# Electric nuclear-resonance rates of a quadrupolar donor nucleus

## Result

A nucleus of spin $I\ge 1$ and quadrupole moment $Q$ sits in a static magnetic field along $z$. A static electric field gradient, axial about $z$, makes the spacings of its levels $|m\rangle$ unequal. An oscillating electric drive adds a gradient $V_{\alpha\beta}\cos\omega t$ at the nucleus. The Rabi frequency $f_R$ is defined as the frequency at which the populations oscillate: on resonance the transfer probability is $\sin^2(\pi f_R t)$, and a complete transfer takes $t_\pi=1/(2f_R)$. With the abbreviation

$$s_m=\sqrt{I(I+1)-m(m-1)},$$

the following statements hold under the premises of the next section.

**Single steps.** The component $V_{xz}$ drives the transition $m\leftrightarrow m-1$ with

$$f_R=\frac{|eQV_{xz}(2m-1)|\,\sqrt{I(I+1)-m(m-1)}}{4I(2I-1)\,h}.\tag{1}$$

If $V_{yz}$ is present as well, $|V_{xz}|$ is replaced by $\sqrt{V_{xz}^2+V_{yz}^2}$.

**Double steps.** The components $V_{xx}-V_{yy}$ and $V_{xy}$ drive the transition $m\leftrightarrow m-2$ with

$$f_R^{(2)}=\frac{|eQ|\,s_m s_{m-1}}{4I(2I-1)\,h}\sqrt{\tfrac14(V_{xx}-V_{yy})^2+V_{xy}^2}.\tag{2}$$

**Central transition.** For half-integer $I$, the matrix element between $m=\tfrac12$ and $m=-\tfrac12$ vanishes for every gradient tensor, so this transition is forbidden in first order. For a drive consisting of $V_{xz}$ and $V_{yz}$, a component $U_{xx}-U_{yy}$ or $U_{xy}$ of the static gradient $U$ opens it at second order in the quadrupole coupling. The rate is given by Eq. (16) when the static quadrupole energies are small compared with the Zeeman spacing.

## Premises and conventions

The elementary charge is $e>0$. Spin operators are dimensionless, $I_\pm=I_x\pm iI_y$, and the phases of the states are fixed by $I_-|m\rangle=s_m|m-1\rangle$. Braces denote the anticommutator, $\{X,Y\}=XY+YX$. The drive frequency is $f=\omega/2\pi$.

1. **Isolated spin.** The nucleus stays in its ground multiplet, which has spin $I$ and definite parity. The donor is ionised, so there is no bound donor electron and no hyperfine term. Relaxation and coupling to other spins are left out.

2. **Electrostatic coupling.** The potential $\phi$ of all charges other than the nucleus is expanded to second order about the nuclear centre. The field gradient $G_{\alpha\beta}$ is the traceless part of $\partial_\alpha\partial_\beta\phi$ at that point. It is a real, symmetric, classical tensor that includes the response of the surrounding electrons and lattice to the drive, and it has the form
$$G_{\alpha\beta}(t)=U_{\alpha\beta}+V_{\alpha\beta}\cos\omega t .$$
Thus $V_{\alpha\beta}$ is a peak amplitude, and all its components oscillate in phase.

3. **Static terms.** The Zeeman energy is $-hf_0I_z$, with $f_0=\gamma B/2\pi>0$ for a gyromagnetic ratio $\gamma$ and a field $B$. The static gradient is diagonal, with $U_{xx}=U_{yy}=-U_{zz}/2$; step 7 relaxes this condition. The constants
$$A=\frac{eQ}{4I(2I-1)},\qquad f_Q=\frac{6AU_{zz}}{h}\tag{3}$$
satisfy $f_0>3I|f_Q|>0$.

4. **Weak drive.** Let $D_{\max}$ be the largest modulus of a matrix element of the drive Hamiltonian's amplitude. The rates refer to the limit
$$\varepsilon=\frac{D_{\max}}{h|f_Q|}\to0,$$
taken over a fixed number of Rabi periods, with a detuning at most of the order of the Rabi frequency.

## Proof

### 1. The quadrupole Hamiltonian

Let $\rho(\mathbf r)$ be the operator of the nuclear charge density and $Ze$ its integral. By premise 2 the electrostatic energy is

$$\int\rho\,\phi\,d^3r=Ze\,\phi(0)+\sum_\alpha\partial_\alpha\phi\int\rho\,x_\alpha\,d^3r+\frac12\sum_{\alpha\beta}\partial_\alpha\partial_\beta\phi\int\rho\,x_\alpha x_\beta\,d^3r .$$

The first term does not depend on the spin state. The second has no matrix elements within the multiplet, because the dipole operator is odd under parity. In the third, the trace of $\partial_\alpha\partial_\beta\phi$ multiplies the scalar $\int\rho\,r^2d^3r$, which shifts all $m$ equally and is dropped.

What remains is $\tfrac12\sum G_{\alpha\beta}\int\rho\,x_\alpha x_\beta\,d^3r$. Since $G$ is traceless, $x_\alpha x_\beta$ may be replaced by $x_\alpha x_\beta-\tfrac13r^2\delta_{\alpha\beta}$, which gives

$$H_Q=\frac e6\sum_{\alpha\beta}G_{\alpha\beta}\,\hat Q_{\alpha\beta},\qquad e\hat Q_{\alpha\beta}=\int\rho\,(3x_\alpha x_\beta-r^2\delta_{\alpha\beta})\,d^3r .\tag{4}$$

The operator $\hat Q_{\alpha\beta}$ is a tensor of rank two. By the Wigner–Eckart theorem it is proportional, within one multiplet, to the symmetric traceless tensor built from the spin:

$$\hat Q_{\alpha\beta}=C\left[\tfrac32\{I_\alpha,I_\beta\}-\delta_{\alpha\beta}\,I(I+1)\right].$$

The quadrupole moment, which has the dimension of an area, is defined as the expectation value of $\hat Q_{zz}$ in the state $m=I$. Therefore

$$Q=C\,[3I^2-I(I+1)]=C\,I(2I-1).$$

On insertion into Eq. (4) the term in $\delta_{\alpha\beta}$ drops out, again because $G$ is traceless. The prefactor becomes $\tfrac e6\cdot\tfrac32\,C=A$, so that

$$H_Q=A\sum_{\alpha\beta}G_{\alpha\beta}\{I_\alpha,I_\beta\}.\tag{5}$$

### 2. Sorting the terms by the change of m

Each off-diagonal component occurs twice in Eq. (5), once as $\alpha\beta$ and once as $\beta\alpha$. Define

$$G_1=G_{xz}+iG_{yz},\qquad G_2=\tfrac12(G_{xx}-G_{yy})+iG_{xy},$$

and define $U_1,U_2$ and $V_1,V_2$ from $U$ and $V$ in the same way. With $I_x=(I_++I_-)/2$ and $I_y=(I_+-I_-)/2i$, the $xz$ and $yz$ terms of the sum are

$$2G_{xz}\{I_x,I_z\}+2G_{yz}\{I_y,I_z\}=G_1\{I_z,I_-\}+G_1^*\{I_z,I_+\}.$$

For the diagonal terms, use $G_{xx}+G_{yy}=-G_{zz}$ and $I_x^2+I_y^2=I(I+1)-I_z^2$:

$$2\sum_\alpha G_{\alpha\alpha}I_\alpha^2=G_{zz}\,[3I_z^2-I(I+1)]+(G_{xx}-G_{yy})(I_x^2-I_y^2).$$

The last piece combines with the $xy$ term through $I_x^2-I_y^2=(I_+^2+I_-^2)/2$ and $\{I_x,I_y\}=(I_+^2-I_-^2)/2i$:

$$(G_{xx}-G_{yy})(I_x^2-I_y^2)+2G_{xy}\{I_x,I_y\}=G_2I_-^2+G_2^*I_+^2 .$$

Adding the three groups gives

$$H_Q=A\Big(G_{zz}[3I_z^2-I(I+1)]+G_1\{I_z,I_-\}+G_1^*\{I_z,I_+\}+G_2I_-^2+G_2^*I_+^2\Big).\tag{6}$$

The term in $G_{zz}$ conserves $m$, the terms in $G_1$ change it by one, and the terms in $G_2$ change it by two.

### 3. Levels and matrix elements

Equation (6) is linear in $G$, so the full Hamiltonian is $H_0+D\cos\omega t$. Here $H_0$ contains the Zeeman energy and Eq. (6) evaluated with $U$, while $D$ is Eq. (6) evaluated with $V$. Premise 3 gives $U_1=U_2=0$. Hence $H_0$ is diagonal in $|m\rangle$, with the energies

$$E_m=-hf_0\,m+AU_{zz}\,[3m^2-I(I+1)].$$

Since $(m-1)^2-m^2=-(2m-1)$, the transition $m\leftrightarrow m-1$ lies at

$$f_m=\frac{E_{m-1}-E_m}{h}=f_0-\left(m-\tfrac12\right)f_Q .\tag{7}$$

The $2I$ single-step lines are thus spaced by $|f_Q|$. The double-step lines lie at $f_m+f_{m-1}$ and are spaced by $2|f_Q|$.

In the product $I_zI_-$ acting on $|m\rangle$, the operator $I_z$ acts after the lowering and gives $m-1$. In $I_-I_z$ it acts before the lowering and gives $m$. The sum is

$$\{I_z,I_-\}|m\rangle=(2m-1)\,s_m\,|m-1\rangle .$$

Two lowerings give $I_-^2|m\rangle=s_ms_{m-1}|m-2\rangle$. The off-diagonal elements $D_{kl}=\langle k|D|l\rangle$ are therefore

$$D_{m-1,m}=AV_1\,(2m-1)\,s_m,\qquad D_{m-2,m}=AV_2\,s_ms_{m-1},\tag{8}$$

together with their complex conjugates.

### 4. Reduction to two levels

Write the state as $|\psi\rangle=\sum_kc_k(t)\,e^{-iE_kt/\hbar}|k\rangle$, and split the cosine into two exponentials. The Schrödinger equation becomes

$$i\hbar\,\dot c_k=\frac12\sum_lD_{kl}\left[e^{2\pi i(f_{kl}-f)t}+e^{2\pi i(f_{kl}+f)t}\right]c_l,\qquad f_{kl}=\frac{E_k-E_l}{h}.\tag{9}$$

By Eq. (6), the frequencies $f_{kl}$ that occur are zero and, with either sign, the single-step and double-step frequencies. By Eq. (7), every single-step frequency lies within $(I-\tfrac12)|f_Q|$ of $f_0$. Premise 3 then puts each of them more than $|f_Q|$ above zero. It also puts the lowest double-step line above the highest single-step line by at least

$$f_0-3\left(I-\tfrac12\right)|f_Q|>|f_Q| .$$

When $f$ is tuned to one line, the two terms that connect its levels are consequently stationary. Every other term oscillates with an angular frequency $\nu$ that obeys $|\nu|\ge2\pi|f_Q|$.

The contribution of such an oscillating term to $c_k$ follows from an integration by parts:

$$\frac{D_{kl}}{2i\hbar}\int_0^tc_l\,e^{i\nu t'}dt'=-\frac{D_{kl}}{2\hbar\nu}\left(\Big[c_l\,e^{i\nu t'}\Big]_0^t-\int_0^t\dot c_l\,e^{i\nu t'}dt'\right).$$

The prefactor on the right has a modulus of at most $\varepsilon/2$. Normalisation gives $|c_l|\le1$, and Eq. (9) shows that $|\dot c_l|$ is at most of order $D_{\max}/\hbar$. The contribution is therefore at most of order $\varepsilon\,(1+D_{\max}t/\hbar)$, which vanishes in the limit of premise 4. A detuning of the order of the Rabi frequency changes each $\nu$ by a fraction of order $\varepsilon$ and leaves this estimate intact.

For a drive near $f_m$, set $a=c_m$, $b=c_{m-1}$, $M=D_{m-1,m}$ and $\Delta=\omega-2\pi f_m$. The surviving terms of Eq. (9) are

$$i\hbar\,\dot b=\frac M2\,e^{-i\Delta t}a,\qquad i\hbar\,\dot a=\frac{M^*}{2}\,e^{i\Delta t}b .\tag{10}$$

### 5. The Rabi frequency

Differentiating the first of Eqs. (10) and inserting the second eliminates $a$:

$$\ddot b+i\Delta\,\dot b+\frac{\Omega^2}{4}\,b=0,\qquad\Omega=\frac{|M|}{\hbar}.$$

The characteristic roots are $-i\Delta/2\pm i\Omega'/2$, where $\Omega'=\sqrt{\Omega^2+\Delta^2}$. A nucleus that starts in $|m\rangle$ has $b(0)=0$ and $\dot b(0)=-iM/2\hbar$, which selects

$$b(t)=-i\,\frac{M}{\hbar\Omega'}\,e^{-i\Delta t/2}\sin\frac{\Omega't}{2}.$$

The transfer probability is

$$|b(t)|^2=\frac{\Omega^2}{\Omega^2+\Delta^2}\,\sin^2\frac{\Omega't}{2}.\tag{11}$$

At $\Delta=0$ this equals $\sin^2(\pi f_Rt)$ with

$$f_R=\frac{\Omega}{2\pi}=\frac{|M|}{h}.\tag{12}$$

Inserting the first element of Eq. (8), with $A$ from Eq. (3) and $|V_1|=\sqrt{V_{xz}^2+V_{yz}^2}$, proves Eq. (1). For a drive near $f_m+f_{m-1}$, the same steps hold with $b=c_{m-2}$ and $M=D_{m-2,m}$, which proves Eq. (2).

The dependence of Eq. (1) on the transition is contained in the factor $g_m=|2m-1|\,s_m$, since $f_R=g_m|AV_{xz}|/h$. With $p=2m-1$ and $N=2I+1$, one has $s_m^2=(N^2-p^2)/4$, and so

$$g_m^2=\frac{p^2(N^2-p^2)}{4}=\frac{N^4}{16}-\frac14\left(p^2-\frac{N^2}{2}\right)^2 .\tag{13}$$

The replacement $m\to1-m$ reverses the sign of $p$. Lines placed symmetrically about $f_0$ therefore have equal rates. The fastest lines are those whose $p^2$ is closest to $N^2/2$.

### 6. The central transition

For $m=\tfrac12$ the factor $2m-1$ in Eq. (8) is zero. No other term of Eq. (6) changes $m$ by one, so $D_{-1/2,1/2}=0$ for every tensor $V$.

This zero also follows from time reversal. The time-reversal operator $\Theta$ is antiunitary, reverses each spin component, and obeys $\Theta^2=-1$ for half-integer $I$. Equation (5) is bilinear in the spin with real coefficients, so $D$ commutes with $\Theta$. Antiunitarity means $\langle u|v\rangle=\langle\Theta v|\Theta u\rangle$, and together with the hermiticity of $D$ it gives, for any state $\psi$,

$$\langle\Theta\psi|D\psi\rangle=\langle\Theta D\psi|\Theta^2\psi\rangle=-\langle D\Theta\psi|\psi\rangle=-\langle\Theta\psi|D\psi\rangle .$$

The element equals its own negative and vanishes. Since $\Theta|\tfrac12\rangle$ is $|{-\tfrac12}\rangle$ up to a phase, the central element is of this kind.

If $V_2=0$, no matrix element of $H_0+D\cos\omega t$ joins a state with $m>0$ to a state with $m<0$. The total population of each half of the ladder is then conserved at any drive strength. If $V_2\ne0$, the double steps $\tfrac32\leftrightarrow-\tfrac12$ and $\tfrac12\leftrightarrow-\tfrac32$ connect the two halves at the rate (2).

### 7. Opening of the central transition by a non-axial static gradient

Now add a static component $U_2$, which contributes $W=A(U_2I_-^2+U_2^*I_+^2)$ to the Hamiltonian. Let the drive consist of $V_1$ alone. Take all static quadrupole energies to be small compared with $hf_0$, and work to first order in their ratio to it. Nondegenerate perturbation theory gives the eigenstates

$$|\tilde m\rangle=|m\rangle+\sum_{k\ne m}|k\rangle\,\frac{W_{km}}{E_m-E_k},\qquad E_m-E_k\simeq-hf_0\,(m-k).$$

By Eq. (8), this drive connects $\tfrac12$ to $\tfrac32$ and $-\tfrac12$ to $-\tfrac32$, and it connects these two central states to nothing else. The element between the perturbed central states therefore has two terms:

$$M_c=\frac{D_{-1/2,-3/2}\,W_{-3/2,1/2}}{-2hf_0}+\frac{W_{-1/2,3/2}\,D_{3/2,1/2}}{2hf_0}.\tag{14}$$

With $s_{-1/2}=s_{3/2}$, the four elements are

$$D_{3/2,1/2}=-D_{-1/2,-3/2}=2AV_1^*s_{3/2},\qquad W_{-3/2,1/2}=W_{-1/2,3/2}=AU_2\,s_{1/2}\,s_{3/2}.$$

The drive elements have opposite signs and so do the denominators, so the two terms of Eq. (14) add:

$$M_c=\frac{2A^2\,V_1^*U_2\,s_{1/2}\,s_{3/2}^2}{hf_0}.\tag{15}$$

Here $s_{1/2}=I+\tfrac12$ and $s_{3/2}^2=I(I+1)-\tfrac34$. Steps 4 and 5 apply to the perturbed states when the drive is tuned to their spacing. Equation (12) then gives the Rabi frequency of the central transition,

$$f_R^{(c)}=(2I+1)\left[I(I+1)-\tfrac34\right]\frac{A^2\,|V_1U_2|}{h^2f_0}.\tag{16}$$

This rate is of second order in $Q$, linear in the drive amplitude, and inversely proportional to the magnetic field.

## Numerical illustration: ionised bismuth-209 in silicon

Consider an ionised bismuth-209 donor in silicon, with $I=\tfrac92$, in a field $B$ = 1 T. The following round values are assumed parameters of a model of this donor, and the numbers obtained from them are the model's:

- gyromagnetic ratio $\gamma/2\pi$ = 7 MHz/T;
- quadrupole moment $Q$ = -5 × 10⁻²⁹ m²;
- static axial gradient $U_{zz}$ = 10²⁰ V/m²;
- drive amplitude $V_{xz}=V_{zx}$ = 2 × 10¹⁷ V/m², with all other components of $V$ zero.

For this spin $A=eQ/144$. The Zeeman frequency is $f_0$ = 7 MHz, and Eq. (3) gives $f_Q$ = −50.4 kHz. The product $3I|f_Q|$ = 0.680 MHz is below $f_0$, as premise 3 requires. The unit of the rates is $|AV_{xz}|/h$ = 16.8 Hz. Equations (7) and (1) give the nine single-step lines:

| Transition | $f_m$ (MHz) | $g_m$ | $f_R$ (Hz) | $t_\pi$ (ms) |
|---|---|---|---|---|
| $9/2\leftrightarrow7/2$ | 7.201 | $24$ | 403 | 1.24 |
| $7/2\leftrightarrow5/2$ | 7.151 | $24$ | 403 | 1.24 |
| $5/2\leftrightarrow3/2$ | 7.101 | $4\sqrt{21}$ | 308 | 1.62 |
| $3/2\leftrightarrow1/2$ | 7.050 | $4\sqrt6$ | 165 | 3.04 |
| $1/2\leftrightarrow-1/2$ | 7.000 | $0$ | $0$ | no transfer |
| $-1/2\leftrightarrow-3/2$ | 6.950 | $4\sqrt6$ | 165 | 3.04 |
| $-3/2\leftrightarrow-5/2$ | 6.899 | $4\sqrt{21}$ | 308 | 1.62 |
| $-5/2\leftrightarrow-7/2$ | 6.849 | $24$ | 403 | 1.24 |
| $-7/2\leftrightarrow-9/2$ | 6.799 | $24$ | 403 | 1.24 |

The two outermost lines on each side have equal rates by Eq. (13), because $p^2=64$ and $p^2=36$ are equally far from $N^2/2=50$. Their matrix element is $D_{\max}$, so the parameter of premise 4 is $\varepsilon$ = 0.0080.

The Rabi frequency rises from zero at the central line and passes through a maximum at $p^2=N^2/2$, which falls between the two outermost lines. The figure shows Eq. (1) for $I=\tfrac92$ and $V_{xz}$ = 2 × 10¹⁷ V/m² against the distance $|f_m-f_0|=|pf_Q|/2$, with $m$ treated as continuous along the curve. The points are the actual transitions, spaced by $|f_Q|$ = 50.4 kHz; each point except the one at the origin stands for two lines placed symmetrically about $f_0$.

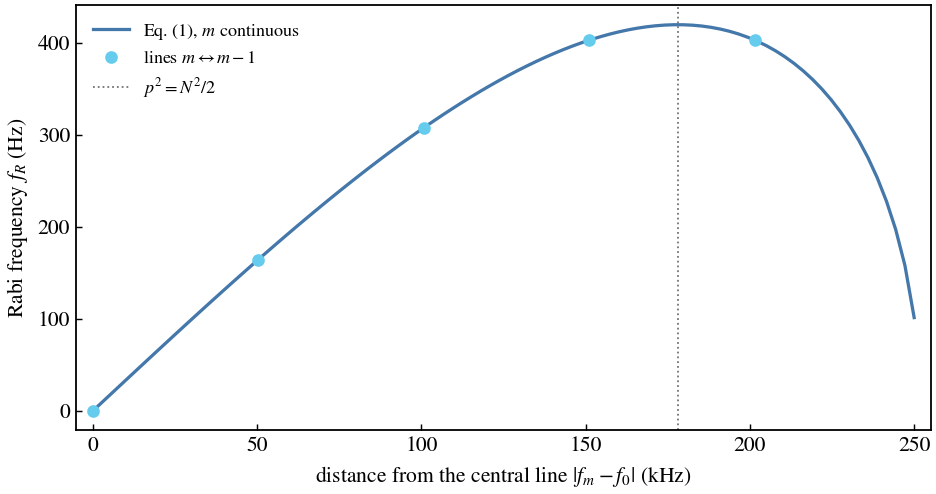

The reduction to two levels can be checked at this value of $\varepsilon$ by keeping all ten levels. Put $|\psi\rangle=e^{i\omega tI_z}|\chi\rangle$ and $L=\tfrac12AV_{xz}\{I_z,I_-\}$. Since $e^{-i\omega tI_z}I_-e^{i\omega tI_z}=e^{i\omega t}I_-$, the state $\chi$ evolves under

$$H_0+\hbar\omega I_z+L+L^\dagger+Le^{2i\omega t}+L^\dagger e^{-2i\omega t}.$$

By Floquet's theorem there is a basis of solutions $e^{-i\lambda t/\hbar}\sum_n\chi_ne^{2in\omega t}$, whose coefficients obey

$$(H_0+\hbar\omega I_z+L+L^\dagger+2n\hbar\omega)\,\chi_n+L\chi_{n-1}+L^\dagger\chi_{n+1}=\lambda\chi_n .$$

At $f=f_m$, the populations of the resonant pair beat at the difference of its two eigenvalues $\lambda$, divided by $h$. Diagonalisation with $n=-1,0,1$ gives 402.996 Hz for $9/2\leftrightarrow7/2$, against 402.998 Hz from Eq. (1). For each of the four lines with $m\ge\tfrac32$, the relative difference is below $\varepsilon^2$.

Finally, add an assumed non-axial static component $U_2=\tfrac12(U_{xx}-U_{yy})$ = 2 × 10¹⁹ V/m². For $I=\tfrac92$ the spin factor in Eq. (16) is $10\times24$, and the central transition acquires the Rabi frequency $f_R^{(c)}$ = 0.967 Hz. It is slower than the neighbouring transition $3/2\leftrightarrow1/2$ by a factor of 170.